## Fluorine atoms in a pulsed SF₆ plasma

**Student:** I have the problem here. A well-mixed reactor is fed with SF₆, and its plasma is switched on and off periodically. Fluorine atoms have the volume-averaged number density $n(t)$. The model has three assumed parameters:

- While the power is on, F atoms are produced at the constant net rate $G$ = 2 × 10¹⁶ cm⁻³ s⁻¹. While it is off, production is zero.
- Pumping removes F atoms at the assumed rate $\nu_p$ = 10 s⁻¹ per atom.
- The walls remove them at the assumed rate $\nu_w$ = 40 s⁻¹ per atom.

Both loss rates are the same in the on and off phases. The power is on for a fraction $D$ = 0.4 of each period $T$. The questions are:

1. What are the peak and the minimum density in the periodic state for $T$ = 40 ms?
2. What is the mean density there, and what does it become for $T$ = 1 ms?
3. What is the lowest pulse frequency $f=1/T$ at which the peak-to-peak ripple is at most 0.2 times the mean?

**Lecturer:** Start with the balance for one cubic centimetre.

**Student:** The two losses act in parallel, so their rates add: $\nu=\nu_p+\nu_w$ = 10 s⁻¹ + 40 s⁻¹ = 50 s⁻¹. With $t=0$ at the moment the power comes on,

$$\frac{dn}{dt}=\begin{cases}G-\nu n, & 0<t<DT\\ -\nu n, & DT<t<T.\end{cases}$$

Starting from no fluorine, the on phase gives $n=(G/\nu)(1-e^{-\nu t})$. I put in $t=DT$ and I have the peak.

**Lecturer:** You have the peak of the first pulse. What is the density when the second pulse begins?

**Student:** Whatever is left after the off phase. That is the first peak times $e^{-\nu(1-D)T}$, which isn't zero.

**Lecturer:** So leave the starting value open. Call it $n_{\min}$, and let the periodic state determine it.

**Student:** Then the on phase gives

$$n(t)=\frac{G}{\nu}+\left(n_{\min}-\frac{G}{\nu}\right)e^{-\nu t},$$

and at its end

$$n_{\max}=\frac{G}{\nu}\left(1-e^{-\nu DT}\right)+n_{\min}e^{-\nu DT}.$$

The off phase lasts $(1-D)T$, so

$$n_{\min}=n_{\max}e^{-\nu(1-D)T}.$$

**Lecturer:** In the second relation you have used periodicity: the density at $t=T$ equals the density at $t=0$. Now eliminate $n_{\min}$.

**Student:** The two exponents add up to $-\nu T$, which gives $n_{\max}(1-e^{-\nu T})=(G/\nu)(1-e^{-\nu DT})$. Therefore

$$n_{\max}=\frac{G}{\nu}\,\frac{1-e^{-\nu DT}}{1-e^{-\nu T}}.$$

My first formula lacked the denominator. But the reactor does start empty. Why should it ever reach this periodic state?

**Lecturer:** Subtract the periodic solution from the actual one. Both have the same production at every instant, so $G$ cancels, and the difference $\delta$ obeys $d\delta/dt=-\nu\delta$ in both phases.

**Student:** So the difference decays as $e^{-\nu t}$. Starting empty means $\delta(0)=-n_{\min}$. The $k$-th peak comes at $t=(k-1)T+DT$, so it is

$$n_k=n_{\max}-n_{\min}e^{-\nu[(k-1)T+DT]}=n_{\max}\left(1-e^{-k\nu T}\right).$$

For $k=1$ that returns my first-pulse formula.

**Lecturer:** And when is the peak within 1/100 of its periodic value?

**Student:** When $e^{-k\nu T}\le 1/100$, so when $kT\ge(\ln 100)/\nu$ = 92.1 ms. The period has dropped out of that time.

### Question 1: peak and minimum

**Lecturer:** Now the numbers, with units.

**Student:** The density scale is

$G/\nu$ = (2 × 10¹⁶ cm⁻³ s⁻¹)/(50 s⁻¹) = 4.00 × 10¹⁴ cm⁻³.

The exponents have no unit:

- $\nu T$ = (50 s⁻¹)(0.0400 s) = 2
- $\nu DT$ = 0.4 × 2 = 0.800
- $\nu(1-D)T$ = 0.60 × 2 = 1.20

The peak is

$n_{\max}$ = (4.00 × 10¹⁴ cm⁻³) × (0.5507)/(0.8647) = 2.55 × 10¹⁴ cm⁻³,

and the minimum is

$n_{\min}$ = (2.55 × 10¹⁴ cm⁻³) × 0.3012 = 7.67 × 10¹³ cm⁻³.

The first pulse would have reached 2.20 × 10¹⁴ cm⁻³.

### Question 2: the mean

**Student:** For the mean I take halfway between peak and minimum, which is 1.66 × 10¹⁴ cm⁻³.

**Lecturer:** That would hold if the density followed straight lines. Integrate the balance over one full period instead.

**Student:** The left side gives $n(T)-n(0)=0$. On the right, production contributes $GDT$ and loss contributes $-\nu\int_0^T n\,dt=-\nu T\bar n$. So

$$0=GDT-\nu T\bar n\quad\Rightarrow\quad \bar n=\frac{DG}{\nu}.$$

That is 0.4 × 4.00 × 10¹⁴ cm⁻³ = 1.60 × 10¹⁴ cm⁻³, which is below my midpoint. But I don't believe the formula. There is no $T$ in it. A long pulse lets the density climb closer to $G/\nu$, so slow pulsing must give more fluorine on average.

**Lecturer:** What else gets longer when you stretch the period at fixed $D$?

**Student:** The off phase. The minimum sinks too. Still, why should the two effects cancel exactly?

**Lecturer:** Count atoms. Per unit volume, each period produces $GDT$ of them. In the periodic state the same number must be lost, and the number lost is $\nu$ times the time integral of $n$. Both sides are proportional to $T$ once you write the integral as $T\bar n$.

**Student:** And if the loss rate differed between the on and off phases?

**Lecturer:** Then $\nu$ couldn't be taken out of the integral. The balance would read $GDT=\nu_{\text{on}}\int_{\text{on}}n\,dt+\nu_{\text{off}}\int_{\text{off}}n\,dt$, and this sum alone wouldn't fix $\bar n$. Your result rests on one constant $\nu$, and on holding $G$ and $D$ fixed while $T$ changes.

**Student:** Let me compare the two periods, then. I use the same formulas with $\nu T$ = (50 s⁻¹)(0.00100 s) = 0.0500 for the short one. The ripple is $\Delta n=n_{\max}-n_{\min}$.

| Quantity | $T$ = 40 ms | $T$ = 1 ms |
|---|---|---|
| $n_{\max}$ (cm⁻³) | 2.55 × 10¹⁴ | 1.62 × 10¹⁴ |
| $n_{\min}$ (cm⁻³) | 7.67 × 10¹³ | 1.58 × 10¹⁴ |
| $\bar n$ (cm⁻³) | 1.60 × 10¹⁴ | 1.60 × 10¹⁴ |
| $\Delta n/\bar n$ | 1.11 | 0.0300 |

The extremes move towards the mean, and the mean stays put.

The peak climbs and the minimum sinks as the period grows, while the mean between them stays level. The curves give these three densities in the periodic state against $T$, with $G$ = 2 × 10¹⁶ cm⁻³ s⁻¹, $\nu$ = 50 s⁻¹ and $D$ = 0.4 held fixed.

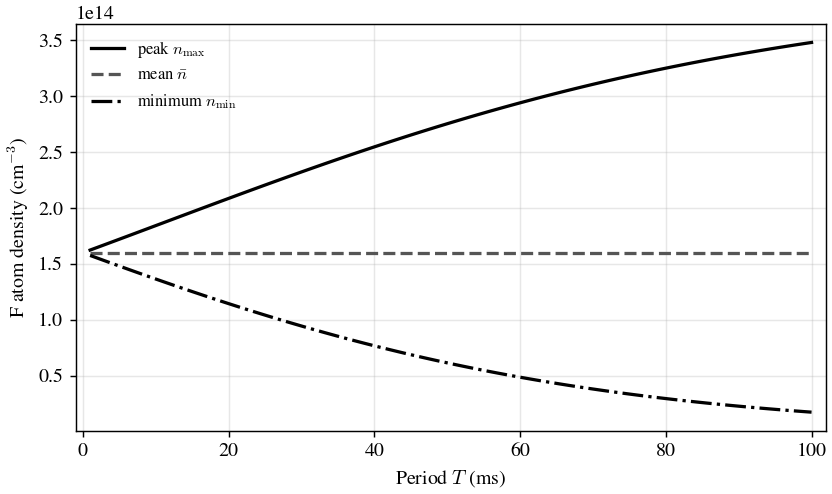

### Question 3: the ripple limit

**Lecturer:** Write the ripple as a formula.

**Student:** From $\Delta n=n_{\max}(1-e^{-\nu(1-D)T})$ I get

$$\Delta n=\frac{G}{\nu}\,\frac{(1-e^{-\nu DT})(1-e^{-\nu(1-D)T})}{1-e^{-\nu T}}.$$

I divide by $\bar n=DG/\nu$, set the ratio to 0.2 and solve for $T$ numerically. But how do I know that there is just one solution? The period appears three times.

**Lecturer:** Take the reciprocal. With $A=e^{-\nu DT}$ and $B=e^{-\nu(1-D)T}$, use $1-AB=(1-A)+(1-B)-(1-A)(1-B)$.

**Student:** Then

$$\frac{G}{\nu\,\Delta n}=\frac{1-AB}{(1-A)(1-B)}=\frac{1}{1-A}+\frac{1}{1-B}-1.$$

Both fractions fall as $T$ grows, so $\Delta n$ rises steadily. It goes from zero at $T\to0$ to $G/\nu$ at $T\to\infty$. Relative to the mean, that is from 0 to $1/D$ = 2.50. The target 0.2 lies in between, so it is met at one period, and every shorter period has less ripple.

**Lecturer:** Before you solve for it, find a bound that you can work out by hand. Integrate the balance over each phase separately, with $\bar n_{\text{on}}$ and $\bar n_{\text{off}}$ as the averages within the phases.

**Student:** The rise and the fall have the same size:

$$\Delta n=DT\,(G-\nu\bar n_{\text{on}}),\qquad \Delta n=(1-D)T\,\nu\bar n_{\text{off}}.$$

I don't know either average without going back to the exponentials.

**Lecturer:** You know on which side of your midpoint $M=(n_{\max}+n_{\min})/2$ each one lies. Look at the curvature.

**Student:** In the off phase $d^2n/dt^2=\nu^2n>0$. The curve sags below its chord, so $\bar n_{\text{off}}<M$. In the on phase $d^2n/dt^2=-\nu\,dn/dt$, which is negative because the density is rising. The curve bulges above its chord, so $\bar n_{\text{on}}>M$. That gives

$$\Delta n<DT\,(G-\nu M),\qquad \Delta n<(1-D)T\,\nu M.$$

**Lecturer:** Multiply the first by $1-D$ and the second by $D$, then add.

**Student:** The midpoint cancels:

$$\Delta n<D(1-D)\,GT,\qquad \frac{\Delta n}{\bar n}<(1-D)\,\nu T.$$

So the target is surely met if $(1-D)\nu T\le$ 0.2. The period is then at most

0.2/(0.60 × 50 s⁻¹) = 6.667 ms,

which means a frequency of 150.0 Hz. Is that the answer?

**Lecturer:** It is a sufficient frequency. The question asks for the lowest one.

**Student:** The inequality is strict, so at that frequency the ripple is still below the target, and I can go slower. With $x=\nu T$ the condition for equality is

$$\frac{(1-e^{-Dx})(1-e^{-(1-D)x})}{D\,(1-e^{-x})}=\frac{\Delta n}{\bar n}.$$

For the target value 0.2 the numerical root is $x$ = 0.3341. Hence

$T=x/\nu$ = 0.3341/(50 s⁻¹) = 6.682 ms,

and $f=1/T$ = 149.7 Hz.

**Lecturer:** Collect the answers for the model.

**Student:**

1. For $T$ = 40 ms the density swings between 7.67 × 10¹³ cm⁻³ and 2.55 × 10¹⁴ cm⁻³.
2. The mean is 1.60 × 10¹⁴ cm⁻³ for both periods.
3. The ripple is at most 0.2 times the mean for pulse frequencies from 149.7 Hz upwards.